OVERPOLISH FOR THE LAST OF N SITES TO CLEAR: SOLUTION KEY

Problem. A wafer carries N independent via-array patches. Their clearing times are normal with mean m and standard deviation s. Overpolish τ is the polishing time beyond m. Find the τ needed for the last patch to clear, its limits in every parameter, the crossovers, and the values for N = 10⁶ and s = 1 s.

Conventions. φ(z) = exp(−z²/2)/√(2π), Φ(z) is the integral of φ from −∞ to z, and Q = 1 − Φ. The symbol ln is the natural logarithm. The probability that all patches are clear at time m + τ is p, and λ = −ln p.

(a) Dimensional analysis

The times are τ, m and s; the pure numbers are N and p. Hence τ/s = F(m/s, N, p). Adding a constant to every clearing time shifts m and the last clearing time equally and leaves τ unchanged, so F does not depend on m/s:

   τ = s z(N, p).

Independence gives Φ(z)^N = p. Define U(K) as the solution of Q(U) = 1/K. Then

   z = U(K),  K = 1/(1 − p^(1/N)).   (1)

One function of one variable therefore contains both N and p. Since p^(1/N) = exp(−λ/N), expansion for λ/N ≪ 1 gives

   K = N/λ + 1/2 + O(λ/N).   (2)

The "typical" last clearing time is taken at K = N, where the expected number of uncleared patches, N Q, equals one. There p = (1 − 1/N)^N, which tends to 1/e for large N.

(b) Large N: leading term and corrections

Integration by parts gives Q(u) = (φ(u)/u)[1 − 1/u² + O(1/u⁴)]. Set Q(u) = 1/K and take −2 ln of both sides, with A = √(2 ln K):

   u² + ln(2πu²) + 2/u² + O(1/u⁴) = A².

Let ℓ = ln(2πA²) = ln ln K + ln 4π. Putting u² = A² inside the logarithm gives u² = A² − ℓ. Putting this result back in gives

   u² = A² − ℓ + (ℓ − 2)/A² + O(ℓ²/A⁴).

The square root is

   U(K) = A − (1/2)ℓ/A − (1/8)[(ℓ − 2)² + 4]/A³ + O(ℓ³/A⁵).   (3)

For K = N, write a = √(2 ln N). The first two terms give the typical last clearing time:

   m + s[a − (1/2)(ln ln N + ln 4π)/a].

The third term is negative, so for sufficiently large N the two-term result lies above the solution of N Q(u) = 1.

At fixed p, equation (2) gives ln K/ln N → 1, so τ/(s√(2 ln N)) → 1. The required overpolish grows as √(ln N) to leading order, provided that p is held fixed.

The local growth follows from differentiating ln N + ln Q(U) = 0:

   dU/d(ln N) = Q(U)/φ(U) ≈ 1/U for large U.

(c) Small N

Use the median, p = 1/2, and treat N as a real number. With x = ln N and c = ln 2,

   Φ(z) = exp(−c e^(−x)) = (1/2)[1 + cx − c(1 − c)x²/2 + O(x³)].

Near z = 0, Φ(z) = 1/2 + z/√(2π) + O(z³). Therefore

   z = √(π/2) [c ln N − c(1 − c)(ln N)²/2] + O((ln N)³).   (4)

A single patch has median overpolish zero, and the initial growth is linear in ln N. For N = 2, equation (4) gives z = 0.538; solving Φ(z)^N = p gives 0.545.

(d) Limits in s, m and p

s: τ is proportional to s for every s > 0 and vanishes as s → 0. This scaling has no correction.

m: τ is independent of m, while the relative overpolish τ/m falls as 1/m. The normal law also assigns negative clearing times, and their expected number is N Q(m/s). This number is below one when m > sU(N), which is the same condition as a typical relative overpolish below one.

p near 1: let L = ln(1/λ). By (2), the leading term of U is √(2(ln N + L)), with the limits

   L ≪ ln N:  a + L/a − (1/2)L²/a³,
   L ≫ ln N:  √(2 ln(1/λ)) + ln N/√(2 ln(1/λ)).

p near 0: the symmetry Φ(z) = Q(−z) gives z = −U(p^(−1/N)). For λ/N ≫ 1, with B = √(2λ/N),

   z ≈ −B + (1/2) ln(2πB²)/B.

The negative sign means a time before m.

(e) Crossovers

1. From linear to square-root growth. The leading median laws c√(π/2) ln N and √(2 ln N) intersect at

   ln N = 4/(πc²),  N = 14.2.

2. Size of the logarithmic correction. The ratio of the second term to the first in (3) is ℓ/(4 ln N) in magnitude for ℓ > 0. It decreases with N once ln N > e/(4π). On that branch it reaches 0.1 at N = 3.20 × 10⁵. The given N lies above this value.

3. From site-controlled to confidence-controlled overpolish. The two logarithms are equal at L = ln N, or λ = 1/N. The leading term is then a√2. Thus, if the allowed failure probability 1 − p is reduced as 1/N, the square-root law remains but its coefficient is √2 times as large.

(f) Numbers for N = 10⁶ patches

   a = 5.257
   ℓ = 5.157
   two-term overpolish = 4.766 s
   three-term overpolish = 4.754 s
   numerical solution of N Q(τ/s) = 1: τ = 4.753 s

The two-term formula is high by 12.6 ms. At the numerical solution, the probability that every patch is clear is 0.368. A production requirement must therefore specify p separately.

For a specified p = 0.99, equation (1) gives τ = 5.611 s. Replacing N by N/λ in the two-term formula gives 5.620 s. Here L = 4.60 is smaller than ln N = 13.8, so this requirement lies on the site-controlled side of crossover 3. At that crossover, τ = 7.034 s.

Increasing the number of patches tenfold raises the typical overpolish by 0.446 s.

Scaling check. The columns a, two terms and U(N) give overpolish divided by the standard deviation, τ/s; the last column is the ratio of two of them:

   N | a | two terms | U(N) | U(N)/a
   10² | 3.035 | 2.366 | 2.326 | 0.767
   10⁶ | 5.257 | 4.766 | 4.753 | 0.904
   10⁹ | 6.438 | 6.006 | 5.998 | 0.932

The last column rises towards its limit of one, as (3) requires.

How does the required overpolish grow with the number of patches? The plot shows τ/s against N for the typical last patch, with its leading term and two-term formula, and for clearing all patches at fixed p = 0.99. Each further decade of N adds less overpolish; the two-term curve closes on U(N), while the leading term stays visibly above it and the requirement at fixed p lies higher still.

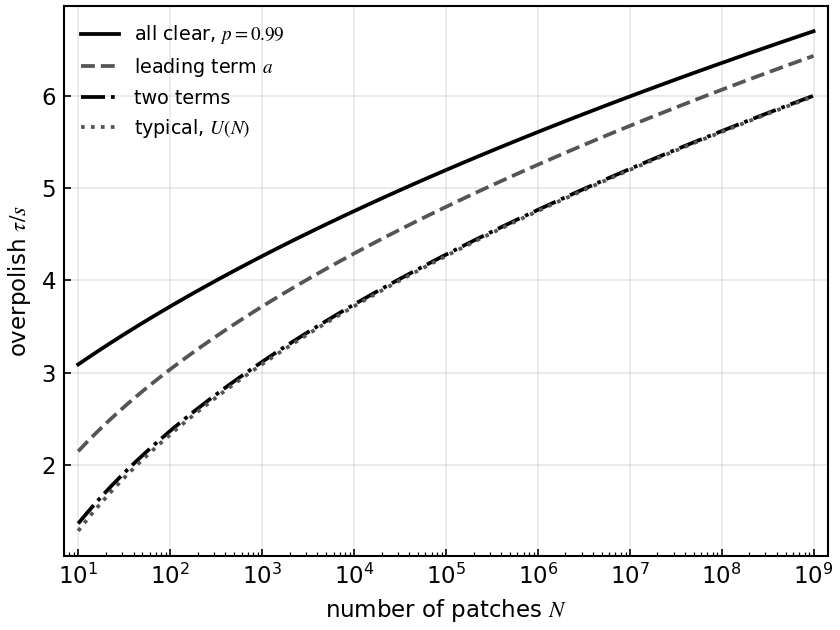

Final answer. The typical last patch clears at m + 4.753 s. Clearing all patches with probability 0.99 requires polishing until m + 5.611 s. Both results rest on independent, identically distributed normal clearing times.